# Retarded diffusion and the interstitial fraction: response to changed conditions

**Question.** A buried antimony marker in silicon is annealed at 1100 °C while the surface oxidises in dry oxygen. In the model below it spreads less than in an inert anneal. What does this retardation say about the share of its diffusion carried by interstitials? In which direction, and how far, do the retardation and that conclusion move when one condition is changed?

## Premises and conventions

- $C_I$ and $C_V$ are the concentrations of self-interstitials and vacancies. A star marks thermal equilibrium, which holds in the inert anneal. The saturation ratios are $s_I=C_I/C_I^*$ and $s_V=C_V/C_V^*$.
- The dopant is dilute. Temperature and Fermi level are uniform, constant during an anneal, and the same in the inert reference anneal.
- The dopant moves through two independent channels, one for each defect. The diffusivity of each channel is proportional to the concentration of its defect.
- The defect concentrations are uniform across the marker, and the marker does not reach the surface.

Hence $D=D_I^*s_I+D_V^*s_V$, where $D_I^*$ and $D_V^*$ are the dopant's equilibrium diffusivities in the two channels. Put $D^*=D_I^*+D_V^*$ and define the interstitial fraction $f_I=D_I^*/D^*$, so that $0\le f_I\le1$. Then

$$r\equiv\frac{D}{D^*}=f_I s_I+(1-f_I)s_V. \tag{1}$$

Retardation means $r<1$, enhancement $r>1$.

**Reading $r$ from a profile.** The dopant concentration obeys $\partial_tC=D\,\partial_x^2C$. Multiply by $x^2$, with $x$ measured from the centre of the marker, and integrate twice by parts. The variance grows as $d\sigma^2/dt=2D$. With initial width $\sigma_0$, and width $\sigma_*$ after an inert anneal of the same duration $t$,

$$\frac{\sigma^2-\sigma_0^2}{\sigma_*^2-\sigma_0^2}=\frac1t\int_0^t r\,dt',\qquad \sigma_*^2-\sigma_0^2=2D^*t. \tag{2}$$

The reading is a time average. Equation (1) is linear in $s_I$ and $s_V$, so it holds for the time averages as well.

## The two bounds

**Interstitial injection, $s_I\ge1$.** A concentration cannot be negative, so $s_V\ge0$. Subtract $f_I$ from (1):

$$r-f_I=f_I(s_I-1)+(1-f_I)s_V\ge0. \tag{3}$$

Dropping the vacancy term of (1) gives $r\ge f_Is_I$, and therefore

$$f_I\le\frac{r}{s_I}\le r. \tag{4}$$

- The outer bound needs no knowledge of the defect concentrations. It restricts $f_I$ when $r<1$.
- The pair $s_I=1$, $s_V=0$ gives $r=f_I$. The conditions $s_I\ge1$ and $s_V\ge0$ thus allow no smaller bound than $r$.
- Retardation requires $s_V<1$, because a weighted mean of two numbers not below 1 is not below 1.

**Vacancy injection, $s_V\ge1$.** Now drop the interstitial term of (1), using $s_I\ge0$. This leaves $r\ge(1-f_I)s_V$, or

$$f_I\ge1-\frac{r}{s_V}\ge1-r. \tag{5}$$

Neither derivation uses a relation between $s_I$ and $s_V$. In particular, recombination equilibrium, $s_Is_V=1$, is not assumed.

By (3), the gap between $r$ and $f_I$ has two sources: excess interstitials and surviving vacancies. A change of conditions tightens the bound $f_I\le r$ if it lowers the sum of the two.

## Model and base case

Predicting $r$ requires a model for $s_V$. Take the oxidation to be an interstitial source that holds $s_I$ at a fixed value above 1. Vacancies recombine at the rate $kC_IC_V$ and, by detailed balance, are generated in pairs at the rate $kC_I^*C_V^*$. They also exchange with a reservoir that restores $C_V^*$ with time constant $\tau$:

$$\frac{dC_V}{dt}=k\,(C_I^*C_V^*-C_IC_V)+\frac{C_V^*-C_V}{\tau}. \tag{6}$$

Multiply by $\tau/C_V^*$ and define the recombination strength $\kappa=kC_I^*\tau$. The steady state obeys $\kappa(1-s_Is_V)+1-s_V=0$, so

$$s_V=\frac{1+\kappa}{1+\kappa s_I},\qquad r=f_Is_I+(1-f_I)\frac{1+\kappa}{1+\kappa s_I}. \tag{7}$$

Recombination equilibrium is the limit $\kappa\to\infty$. For $\kappa=0$ the vacancies stay at equilibrium. Subtracting 1 from $r$,

$$r-1=(s_I-1)\left[f_I-\frac{(1-f_I)\kappa}{1+\kappa s_I}\right]. \tag{8}$$

The dopant is retarded when the bracket is negative.

**Base case.** The assumed parameters are $f_I=0.02$, $s_I=4$ and $\kappa=5$. All numerical results below belong to this model of the antimony marker.

- Equation (7) gives $s_V=0.286$, so $s_Is_V=1.14$.
- The interstitial channel contributes $A=f_Is_I=0.0800$.
- The vacancy channel contributes $B=(1-f_I)s_V=0.280$.
- The base ratio is $r_0=A+B=0.360$.

With an assumed $D^*$ of 10⁻¹⁵ cm²/s and an assumed initial width of 20 nm, an anneal of 14400 s gives $\sigma=37.9$ nm under oxidation and $\sigma_*=57.3$ nm in the inert ambient.

From the widths alone, (2) and (4) give $f_I\le0.360$: the vacancy share $1-f_I$ is at least 0.640. If $s_I$ is known too, the bound sharpens to $f_I\le0.0900$.

Changes 1 to 6 each start from the base case, and $\Delta r=r-r_0$.

## Change 1: lower oxygen pressure

The oxygen pressure $p$ is multiplied by 0.25. Take $s_I-1\propto p^n$ with an assumed $n=0.5$. Then $s_I$ falls to 2.50.

*Reasoning.* Let $s_I$ change by a factor $\lambda$. The interstitial contribution becomes $\lambda A$. In the base case $\kappa s_I=20$; dropping the 1 beside it in (7) makes $s_V\propto1/s_I$, so the vacancy contribution becomes about $B/\lambda$. Thus

$$\Delta r\approx(\lambda-1)\left(A-\frac{B}{\lambda}\right). \tag{9}$$

Here $\lambda=0.625$ and $B>A$, so both factors are negative. The returning vacancies add more than the lost interstitials remove. Prediction: $r$ rises, by about 0.138.

*Calculation.* Equation (7) gives $s_V=0.444$ and $r=0.486$, so $\Delta r=0.126$. The marker spreads faster under the weaker oxidation, and the bound loosens to $f_I\le0.486$.

## Change 2: stronger injection

The excess $s_I-1$ is multiplied by (a) 3 or (b) 10.

*Reasoning.* For $\lambda>1$ the estimate (9) changes sign at $\lambda=B/A=3.50$. The vacancy channel can lose no more than $B$, while the interstitial channel grows without limit.

- (a) $\lambda=2.50$ lies below $B/A$. Prediction: $r$ falls, $\Delta r\approx-0.0480$.
- (b) $\lambda=7.75$ lies above $B/A$. Prediction: $r$ rises, $\Delta r\approx0.296$.

*Calculation.* Equation (7) gives $r=0.315$ in (a) and $r=0.658$ in (b). The turning point follows from

$$\frac{\partial r}{\partial s_I}=f_I-\frac{(1-f_I)\kappa(1+\kappa)}{(1+\kappa s_I)^2}=0.$$

The slope increases with $s_I$, so the root is a minimum:

$$s_{\min}=\frac1\kappa\left[\sqrt{\frac{(1-f_I)\kappa(1+\kappa)}{f_I}}-1\right],\qquad r_{\min}=2\sqrt{\frac{f_I(1-f_I)(1+\kappa)}{\kappa}}-\frac{f_I}{\kappa}.$$

Here $s_{\min}=7.47$ and $r_{\min}=0.303$. No injection level brings the outer bound below $r_{\min}$, which is 15.1 times the model's $f_I$. By (8), retardation ends at

$$s_c=\frac{1-f_I}{f_I}-\frac1\kappa=48.8.$$

The inner bound behaves differently. The quantity $r/s_I=f_I+(1-f_I)s_V/s_I$ decreases steadily towards $f_I$ as $s_I$ grows, and in (b) it is 0.0212. Strong injection therefore sharpens the bound if $s_I$ is known independently.

The outer bound $r$ and the inner bound $r/s_I$ are compared in the figure as functions of $s_I$, from (7) with $f_I=0.02$ and $\kappa=5$ held fixed. Both start from 1 at equilibrium, but the outer bound falls only to $r_{\min}=0.303$ at $s_{\min}=7.47$, then rises and crosses $r=1$ at $s_c=48.8$, beyond which it no longer restricts $f_I$. The inner bound keeps falling and approaches the model's $f_I$ from above.

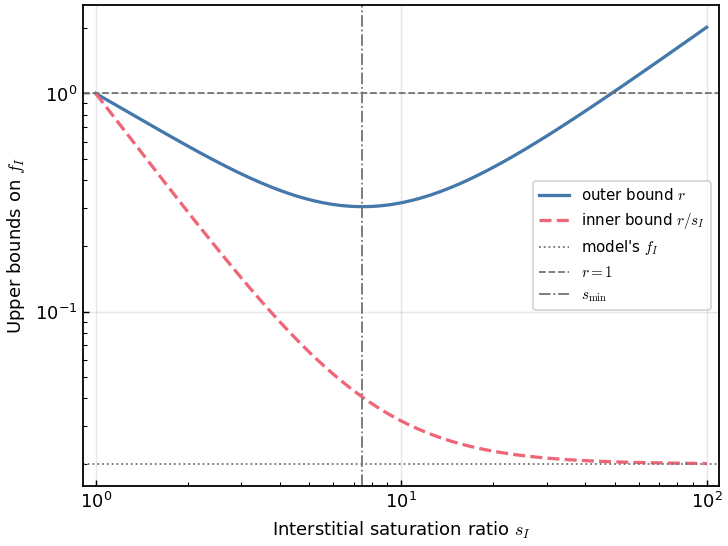

## Change 3: faster resupply of vacancies

The time $\tau$, and with it $\kappa$, is divided by 10 at fixed $s_I$.

*Reasoning.* Rewrite (7) as $s_V=w+(1-w)/s_I$ with $w=1/(1+\kappa s_I)$. This is a weighted mean of the reservoir value 1 and the recombination value $1/s_I$. The weight $w$ rises from 0.0476 to 0.333, so more vacancies survive, while $A$ is unchanged. Take the base weight as 0 and $1-f_I$ as 1. Prediction: $r$ rises, by about $w(1-1/s_I)=0.250$.

*Calculation.* With $\kappa=0.500$, (7) gives $s_V=0.500$ and $r=0.570$, so $\Delta r=0.210$. The sign is the same for every reduction of $\kappa$, since

$$\frac{\partial r}{\partial\kappa}=-\frac{(1-f_I)(s_I-1)}{(1+\kappa s_I)^2}<0.$$

By (8), retardation ends when $\kappa$ falls to $\kappa_c=f_I/(1-f_I-f_Is_I)=0.0222$. A reading $r\ge1$ under interstitial injection is thus compatible with a small $f_I$.

Imposing $s_V=1/s_I$ on (1) would give an apparent fraction

$$f_{\mathrm{app}}=\frac{r-1/s_I}{s_I-1/s_I}.$$

It is 0.0293 in the base case and 0.0853 after the change. Both exceed the model's unchanged $f_I=0.02$. The bound (4) holds in both cases.

## Change 4: higher temperature

The temperature rises by 50 K from $T=1373$ K. Hold $s_I$ and $\kappa$ fixed, and compare with an inert anneal at the new temperature $T'$. Give each channel an Arrhenius law, with the activation energy of the interstitial channel higher by an assumed $\Delta E=1$ eV.

*Reasoning.* The ratio $f_I/(1-f_I)=D_I^*/D_V^*$ is proportional to $e^{-\Delta E/k_BT}$, where $k_B$ is Boltzmann's constant. Hence $df_I/dT=f_I(1-f_I)\Delta E/k_BT^2$, which is positive. From (1), $\partial r/\partial f_I=s_I-s_V$ is positive too: weight moves from the starved channel to the enhanced one. Prediction: $r$ rises, to first order by

$$\Delta r\approx(s_I-s_V)\,f_I(1-f_I)\frac{\Delta E\,(T'-T)}{k_BT^2}=0.0224.$$

*Calculation.* The ratio $f_I/(1-f_I)$ is multiplied by $\exp[(\Delta E/k_B)(1/T-1/T')]=1.35$. This gives $f_I=0.0267$, $r=0.385$ and $\Delta r=0.0250$. The bound rises by $s_I-s_V=3.71$ times as much as $f_I$ does, so the gap (3) widens.

## Change 5: interrupted oxidation

Oxygen flows for a fraction $\phi=0.5$ of the anneal, and the rest is inert. Take the defects to adopt their new steady values at the moment of the switch.

*Reasoning.* By (2) the gains in variance add. The inert part enters with $r=1$ and pulls the average towards 1. Prediction: the reading rises by $(1-\phi)(1-r_0)=0.320$.

*Calculation.* The time averages are $\bar s_I=2.50$ and $\bar s_V=0.643$. Equation (1) gives $r=0.680$, and (2) gives $\sigma=48.6$ nm. Since $\bar s_I\ge1$, the bound (4) applies to the averages.

The mean $\bar s_I$ equals the steady $s_I$ of Change 1, yet $r$ is larger. The function $s_V(s_I)$ in (7) is convex, so its average over two levels exceeds its value at the mean level. At equal mean supersaturation, steady injection gives the tighter bound.

## Responses under interstitial injection

| Case | Predicted $\Delta r$ | Calculated $\Delta r$ | Outer bound $r$ | Inner bound $r/s_I$ |
|---|---|---|---|---|
| Base | – | – | 0.360 | 0.0900 |
| 1: lower pressure | 0.138 | 0.126 | 0.486 | 0.194 |
| 2a: stronger injection | −0.0480 | −0.0447 | 0.315 | 0.0315 |
| 2b: still stronger injection | 0.296 | 0.298 | 0.658 | 0.0212 |
| 3: faster resupply | 0.250 | 0.210 | 0.570 | 0.142 |
| 4: higher temperature | 0.0224 | 0.0250 | 0.385 | 0.0962 |
| 5: interrupted oxidation | 0.320 | 0.320 | 0.680 | 0.272 |

In every row the dopant is retarded, and both bounds lie above the model's $f_I$.

## Change 6: vacancy injection

Replace the oxidation by a source that holds $s_V$ at an assumed value of 4. Exchange the roles of the two defects in (6) and keep the same assumed $\kappa$. Then $s_I=(1+\kappa)/(1+\kappa s_V)$, which is below 1.

*Reasoning.* The base reading has established $1-f_I\ge1-r_0$. Combined with (5),

$$r\ge(1-f_I)s_V\ge(1-r_0)s_V.$$

Enhancement is guaranteed once $s_V>1/(1-r_0)=1.56$, whatever the recombination strength. As a weighted mean of $s_I$ and $s_V$, the ratio $r$ cannot exceed $s_V$. Prediction: retardation turns into enhancement, with $2.56\le r\le4$.

*Calculation.* Here $s_I=0.286$ and $r=3.93$. The outer bound $f_I\ge1-r$ is empty, because $1-r$ is negative. With $s_V$ known, the inner bound of (5) still applies. Together with the inner bound of the base case it brackets the fraction:

$$0.0186\le f_I\le0.0900.$$

## Change 7: another dopant under vacancy injection

Keep the conditions of Change 6 and take a second model dopant with an assumed $f_I=0.9$.

*Reasoning.* Now $\partial r/\partial f_I=s_I-s_V=-3.71$ is negative: weight moves into the starved channel. By (1), $r$ crosses 1 at $f_I=(s_V-1)/(s_V-s_I)=0.808$. The new fraction lies above this value. Prediction: $r$ drops by 3.27 from its value in Change 6, and the second dopant is retarded.

*Calculation.* Equation (1) gives $r=0.657$. By (5), this reading alone requires $f_I\ge0.343$. With $s_V$ known it requires $f_I\ge0.836$.

For one dopant at one temperature and Fermi level, let $r_I$ be the reading under interstitial injection and $r_V$ the reading under vacancy injection. The bounds (4) and (5) combine to

$$1-r_V\le f_I\le r_I,\qquad\text{hence}\qquad r_I+r_V\ge1.$$

Under the premises of (1), no dopant can be slowed to less than half its equilibrium diffusivity by both kinds of injection.